\section*{Bond order and bond energy of the heteronuclear s-valent dimer}

Two atoms A and B carry one real s orbital each, $|A\rangle$ and $|B\rangle$, normalised and mutually orthogonal. In this basis the one-electron Hamiltonian is
\begin{equation}\label{eq:H}
H=\begin{pmatrix}E_A&h\\ h&E_B\end{pmatrix},\qquad
\Delta=E_A-E_B,\qquad \bar E=\tfrac12(E_A+E_B),
\end{equation}
with a level mismatch $\Delta$ of either sign and a bond integral $h<0$. Each atom is neutral with one valence electron. The two electrons are independent, so $E_A$, $E_B$ and $h$ do not depend on the occupancies. Unless stated otherwise, both electrons occupy the lower level with opposite spins. These premises set the range of validity of all that follows.

\subsection*{Margin note 1: the density matrix needs no eigenvectors}

\textbf{Problem 1.} Find the two levels and the spin-summed density matrix $\rho=2|\psi\rangle\langle\psi|$, where $|\psi\rangle$ is the lower eigenstate.

\textbf{Solution.} Write $H=\bar E\,\mathbf{1}+M$. Then
\begin{equation}\label{eq:M}
M=\begin{pmatrix}\Delta/2&h\\ h&-\Delta/2\end{pmatrix},\qquad
M^2=W^2\,\mathbf{1},\qquad W=\sqrt{h^2+\Delta^2/4}.
\end{equation}
The trace of $M$ vanishes, so its eigenvalues are $-W$ and $+W$, and the levels are $\bar E\mp W$. The matrix $\tfrac12(\mathbf{1}-M/W)$ has eigenvalue 1 on the lower state and 0 on the upper one. It is therefore the projector $|\psi\rangle\langle\psi|$, and
\begin{equation}\label{eq:rho}
\rho=\mathbf{1}-\frac{M}{W}
=\begin{pmatrix}1-\Delta/2W&-h/W\\ -h/W&1+\Delta/2W\end{pmatrix}.
\end{equation}
The number of electrons in any normalised orbital $|u\rangle$ is $\langle u|\rho|u\rangle$.

\subsection*{Margin note 2: which states are called bonding and antibonding}

\textbf{Problem 2.} The bond order is defined as $\Theta=\tfrac12(N_+-N_-)$, where $N_\pm$ are the occupancies of
\begin{equation}\label{eq:pm}
|\pm\rangle=\frac{|A\rangle\pm|B\rangle}{\sqrt2}.
\end{equation}
Identify the bonding combination, evaluate $\Theta$, and compare it with the same count made in the eigenstates.

\textbf{Solution.} From \eqref{eq:H},
\begin{equation}
\langle\pm|H|\pm\rangle=\bar E\pm h,\qquad
\langle+|H|-\rangle=\Delta/2.
\end{equation}
Since $h<0$, the state $|+\rangle$ has the lower mean energy and is the bonding one. The mismatch couples it to the antibonding state $|-\rangle$, so for $\Delta\neq0$ neither is an eigenstate. Their occupancies are
\begin{equation}
N_\pm=\tfrac12(\rho_{AA}+\rho_{BB})\pm\rho_{AB}=1\pm\rho_{AB}.
\end{equation}
The bond order is thus the off-diagonal element of the density matrix. With \eqref{eq:rho} and $-h=|h|$,
\begin{equation}\label{eq:Theta}
\Theta=\rho_{AB}=\frac{|h|}{W}=\frac{1}{\sqrt{1+(\Delta/2h)^2}}.
\end{equation}
It equals 1 at $\Delta=0$ and falls monotonically as $|\Delta/h|$ grows.

The eigenstates hold 2 and 0 electrons, so half their difference is 1 whatever the mismatch. The dependence on $\Delta$ comes from counting in the fixed states \eqref{eq:pm}. For $\Delta\neq0$ the antibonding combination holds $1-\Theta>0$ electrons although the upper level is empty.

\subsection*{Margin note 3: why charge transfer and bond order lie on a circle}

\textbf{Problem 3.} Let $N_A=\rho_{AA}$ and $N_B=\rho_{BB}$, and let $q=\tfrac12(N_B-N_A)$ be the number of electrons moved from A to B. Show that $q^2+\Theta^2=1$, and find the premise on which this equality rests.

\textbf{Solution.} The diagonal of \eqref{eq:rho} gives $N_A=1-q$ and $N_B=1+q$, with
\begin{equation}\label{eq:q}
q=\frac{\Delta}{2W}=\frac{x}{\sqrt{1+x^2}},\qquad x=\frac{\Delta}{2|h|}.
\end{equation}
Electrons move towards the atom with the lower level. Adding the squares of \eqref{eq:Theta} and \eqref{eq:q} gives
\begin{equation}\label{eq:circle}
q^2+\Theta^2=\frac{\Delta^2/4+h^2}{W^2}=1.
\end{equation}
For small $x$ we have $q=x+O(x^3)$ and $\Theta=1-x^2/2+O(x^4)$: charge moves at first order in the mismatch, and bond order is lost at second order.

To find the premise, take any real symmetric density matrix of trace 2. It can be written as
\begin{equation}
\rho=\begin{pmatrix}1-q&\Theta\\ \Theta&1+q\end{pmatrix},
\quad\text{with eigenvalues}\quad 1\pm\sqrt{q^2+\Theta^2}.
\end{equation}
The exclusion principle confines these eigenvalues to the interval from 0 to 2, so $q^2+\Theta^2\le1$. Equality means that the eigenvalues are 2 and 0, that is, both electrons share one orbital. If instead the lower and upper levels have mean occupancies $2-f$ and $f$, then $\rho=\mathbf{1}-(1-f)M/W$. Both $q$ and $\Theta$ are multiplied by $1-f$, and $q^2+\Theta^2=(1-f)^2$.

\subsection*{Margin note 4: the bond energy is one part of the energy gain}

\textbf{Problem 4.} Split the band energy $E_{\mathrm{band}}=\operatorname{Tr}(\rho H)$ into on-site and intersite terms. The intersite term is the covalent bond energy $U$. Find its share of the energy gained relative to the neutral atoms, whose energy is $E_A+E_B$.

\textbf{Solution.} Writing out the trace,
\begin{equation}\label{eq:band}
\begin{aligned}
E_{\mathrm{band}}&=(1-q)E_A+(1+q)E_B+\rho_{AB}H_{BA}+\rho_{BA}H_{AB}\\
&=E_A+E_B-q\Delta+2h\Theta.
\end{aligned}
\end{equation}
The covalent bond energy is therefore
\begin{equation}\label{eq:U}
U=2h\Theta=-\frac{2|h|}{\sqrt{1+(\Delta/2h)^2}}.
\end{equation}
Its factor 2 counts the two elements $AB$ and $BA$; the spin sum is already contained in $\Theta$. Reversing the sign of $|B\rangle$ would reverse both $h$ and $\rho_{AB}$, so $U$ is independent of that phase convention.

The remaining term, $U_{\mathrm{tr}}=-q\Delta$, is the change of on-site energy when $q$ electrons move from A to B. Substituting $h=-W\Theta$ and $\Delta=2Wq$ gives
\begin{equation}\label{eq:split}
U=-2W\Theta^2,\qquad U_{\mathrm{tr}}=-2Wq^2,\qquad U+U_{\mathrm{tr}}=-2W.
\end{equation}
The sum follows from \eqref{eq:circle} and agrees with two electrons in the level $\bar E-W$. Thus $\Theta^2$ is the covalent share of the gain and $q^2$ the transfer share. Raising $|\Delta|$ at fixed $h$ increases the total gain $2W$ while it reduces $|U|=2h^2/W$.

\subsection*{Margin note 5: the mismatch enters through the third moment}

\textbf{Problem 5.} Define the moments on atom A by $\mu_n=\langle A|(H-E_A)^n|A\rangle$. Express $\Theta$ and $U$ through $\mu_2$ and $\mu_3$.

\textbf{Solution.} The matrix $H-E_A$ has diagonal elements $0$ and $-\Delta$ and off-diagonal elements $h$. Each moment is a sum over closed paths from A, weighted by products of these elements. The path $A\to B\to A$ gives $\mu_2=h^2$. The path $A\to B\to B\to A$, with one step that stays on B, gives $\mu_3=-\Delta h^2$. Paths with a step that stays on A have zero weight. Hence $(\Delta/2h)^2=\mu_3^2/4\mu_2^3$, and
\begin{equation}\label{eq:moments}
\Theta=\left(1+\frac{\mu_3^2}{4\mu_2^3}\right)^{-1/2},\qquad
U=-2\sqrt{\mu_2}\,\Theta.
\end{equation}
This is a bond-order potential: the bond energy is written through local paths, without a diagonalisation. Moments taken on B about $E_B$ have the same $\mu_2$ and the opposite $\mu_3$, so both atoms give the same $\Theta$. The second moment contains no $\Delta$. Dropping $\mu_3$ leaves $-2\sqrt{\mu_2}=2h$, whose magnitude exceeds $|U|$ by the factor $1/\Theta$.

\subsection*{Margin note 6: the bond order is not differentiated in the force}

\textbf{Problem 6.} At fixed $E_A$ and $E_B$, differentiate $U$, $U_{\mathrm{tr}}$ and $E_{\mathrm{band}}$ with respect to $h$.

\textbf{Solution.} From \eqref{eq:M}, $\partial W/\partial h=h/W=-\Theta$. Applying this to $\Theta=-h/W$ and $q=\Delta/2W$, and using \eqref{eq:circle},
\begin{equation}
\frac{\partial\Theta}{\partial h}=-\frac{q^2}{W},\qquad
\frac{\partial q}{\partial h}=\frac{q\Theta}{W}.
\end{equation}
It follows that
\begin{equation}\label{eq:HF}
\frac{\partial U}{\partial h}=2\Theta(1+q^2),\qquad
\frac{\partial U_{\mathrm{tr}}}{\partial h}=-2\Theta q^2,\qquad
\frac{\partial E_{\mathrm{band}}}{\partial h}=2\Theta.
\end{equation}
The changes of $\Theta$ and $q$ cancel in the sum, which is the Hellmann--Feynman theorem for the parameter $h$. If the separation $R$ enters through $h$ alone, the electronic force is $-2\Theta\,dh/dR$. Differentiating $U$ without $U_{\mathrm{tr}}$ would make this force too large by the factor $1+q^2$.

\subsection*{Margin note 7: the bond order is differentiated in the stiffness}

\textbf{Problem 7.} Keep $E_A$ and $E_B$ independent of $R$. Assume a bond integral with decay length $\lambda$ and a pair repulsion $\phi$,
\begin{equation}\label{eq:radial}
h(R)=h_0\,e^{-(R-R_0)/\lambda},\qquad \phi(R)=\kappa\,h(R)^2.
\end{equation}
Choose $\kappa$ so that $R_0$ is the equilibrium separation. Find the force constant and the depth of the well. A subscript 0 denotes a value at $R_0$.

\textbf{Solution.} Relative to the neutral atoms the energy is $E_{\mathrm b}=\kappa h^2-2W$. With \eqref{eq:HF} and $dh/dR=-h/\lambda$,
\begin{equation}\label{eq:slope}
\frac{dE_{\mathrm b}}{dR}=2(\kappa h+\Theta)\frac{dh}{dR}
=-\frac{2h^2}{\lambda}\left(\kappa-\frac1W\right).
\end{equation}
The slope vanishes at $R_0$ for $\kappa=1/W_0$. Because $W$ falls monotonically with $R$, the slope is then negative below $R_0$ and positive above it, so $R_0$ is the minimum. In the second derivative at $R_0$, the term that keeps the bracket undifferentiated vanishes. Using $dW/dR=-h^2/(\lambda W)$,
\begin{equation}\label{eq:k}
k=\left.\frac{d^2E_{\mathrm b}}{dR^2}\right|_{R_0}
=\frac{2h_0^4}{\lambda^2W_0^3}=\frac{2W_0\Theta_0^4}{\lambda^2}.
\end{equation}
Freezing $\Theta$ and $q$ at their equilibrium values gives the pair potential $\kappa h^2+2\Theta_0h-q_0\Delta$. It has the same value and slope at $R_0$, but its curvature is
\begin{equation}\label{eq:kfr}
k_{\mathrm{fr}}=\frac{4\kappa h_0^2+2\Theta_0h_0}{\lambda^2}
=\frac{2W_0\Theta_0^2}{\lambda^2}=\frac{k}{\Theta_0^2}.
\end{equation}
The response of the density matrix therefore softens the bond by the factor $\Theta_0^2$.

At the minimum, $E_{\mathrm b}=W_0\Theta_0^2-2W_0=-W_0(1+q_0^2)$. As $R\to\infty$, $h\to0$ and $E_{\mathrm b}\to-|\Delta|=-2W_0|q_0|$. For $\Delta\neq0$ this limit has $|q|=1$: with fixed levels the model separates into an ion pair. The well depth measured from that limit is
\begin{equation}\label{eq:depth}
D=W_0\,(1-|q_0|)^2.
\end{equation}

\subsection*{Margin note 8: a model of the LiH molecule}

\textbf{Problem 8.} Let $|A\rangle$ be the lithium 2s orbital and $|B\rangle$ the hydrogen 1s orbital, with the lithium 1s pair counted in the core. The assumed parameters of the model are $\Delta=5$ eV, $h_0=-3$ eV, $R_0=1.6$~\AA\ and $\lambda=0.7$~\AA. Take the masses as 7 amu and 1 amu. Find the bond order, charges, energies, dipole moment and harmonic vibrational quantum, and follow the bond as it is stretched. For the dipole, place the net charge of each atom at its nucleus.

\textbf{Solution.} All the following numbers rest on the assumed parameters and belong to the model. Equations \eqref{eq:M} and \eqref{eq:q} give $W_0=3.91$ eV and $x=0.833$, and so
\begin{equation}
\Theta_0=0.768,\qquad q_0=0.640.
\end{equation}
The bonding and antibonding combinations hold 1.77 and 0.232 electrons. Lithium keeps 0.360 valence electrons and hydrogen holds 1.64. With $e$ the elementary charge, the net charges are $+eq_0$ on lithium and $-eq_0$ on hydrogen, and the dipole moment has magnitude $eq_0R_0$, or 4.92 debye.

From \eqref{eq:U} and \eqref{eq:split},
\begin{equation}
U=-4.61\ \mathrm{eV},\qquad U_{\mathrm{tr}}=-3.20\ \mathrm{eV}.
\end{equation}
The covalent share of the gain of 7.81 eV is $\Theta_0^2=0.590$. The second moment alone would give a bond energy of $-6$ eV. Adding the repulsion of 2.30 eV to $U+U_{\mathrm{tr}}$ gives $E_{\mathrm b}(R_0)=-5.51$ eV, which lies $D=0.506$ eV below the separated ion pair.

Equation \eqref{eq:k} gives $k=88.9$ N/m. With the reduced mass $m=m_{\mathrm{Li}}m_{\mathrm H}/(m_{\mathrm{Li}}+m_{\mathrm H})$, the harmonic quantum $\hbar\sqrt{k/m}$ is 163 meV. The frozen bond order of \eqref{eq:kfr} would raise it by the factor $1/\Theta_0$, to 212 meV.

On stretching, \eqref{eq:radial} reduces $|h|$, and the point $(q,\Theta)$ moves along the circle \eqref{eq:circle} towards $(1,0)$:
\begin{center}
\begin{tabular}{lcccc}
\hline
$R$ & $h$ (eV) & $\Theta$ & $q$ & $U$ (eV)\\
\hline
$R_0$ & $-3.00$ & 0.768 & 0.640 & $-4.61$\\
$R_0+\lambda$ & $-1.10$ & 0.404 & 0.915 & $-0.891$\\
$R_0+2\lambda$ & $-0.406$ & 0.160 & 0.987 & $-0.130$\\
\hline
\end{tabular}
\end{center}
The covalent and transfer shares are equal where $|h|=\Delta/2$, that is, at
\begin{equation}
R_*=R_0+\lambda\ln\frac{2|h_0|}{\Delta}.
\end{equation}
For the model molecule $R_*=1.73$~\AA, which exceeds $R_0$. The covalent term is thus the larger part of the band-energy gain at equilibrium, and the transfer term is the larger part beyond $R_*$, where the bond order has fallen below $1/\sqrt2$.

Inserting $h(R)$ from \eqref{eq:radial} into \eqref{eq:Theta} and \eqref{eq:q} gives the bond order and the charge transfer at every separation, plotted here for $\Delta=5$ eV, $h_0=-3$ eV, $R_0=1.6$~\AA\ and $\lambda=0.7$~\AA. The two curves obey $q^2+\Theta^2=1$ throughout and cross at the value $1/\sqrt2$ at $R_*$, only 0.13~\AA\ beyond equilibrium. On further stretching $\Theta$ decays towards zero while $q$ approaches 1, so the model molecule separates into an ion pair.

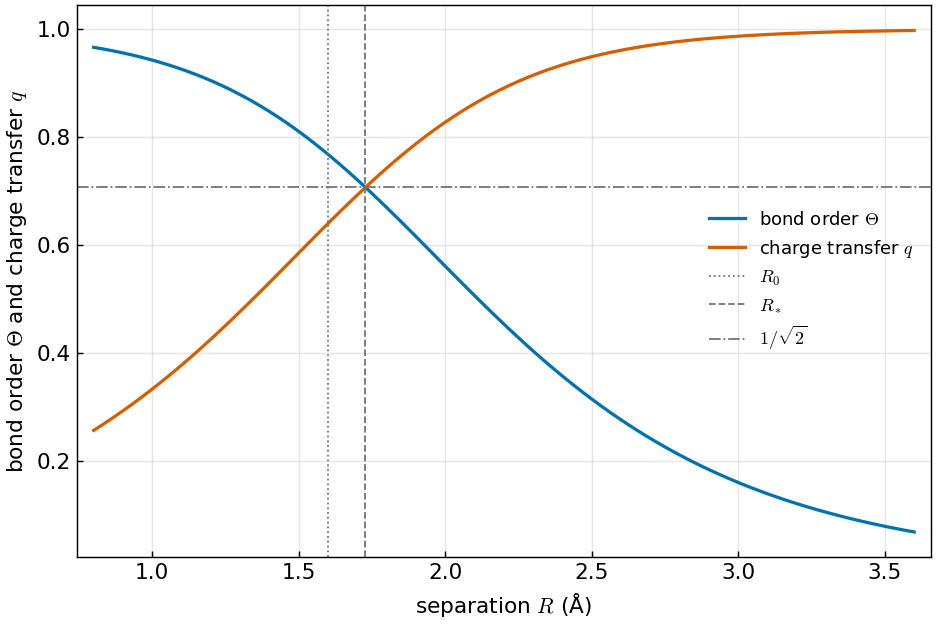

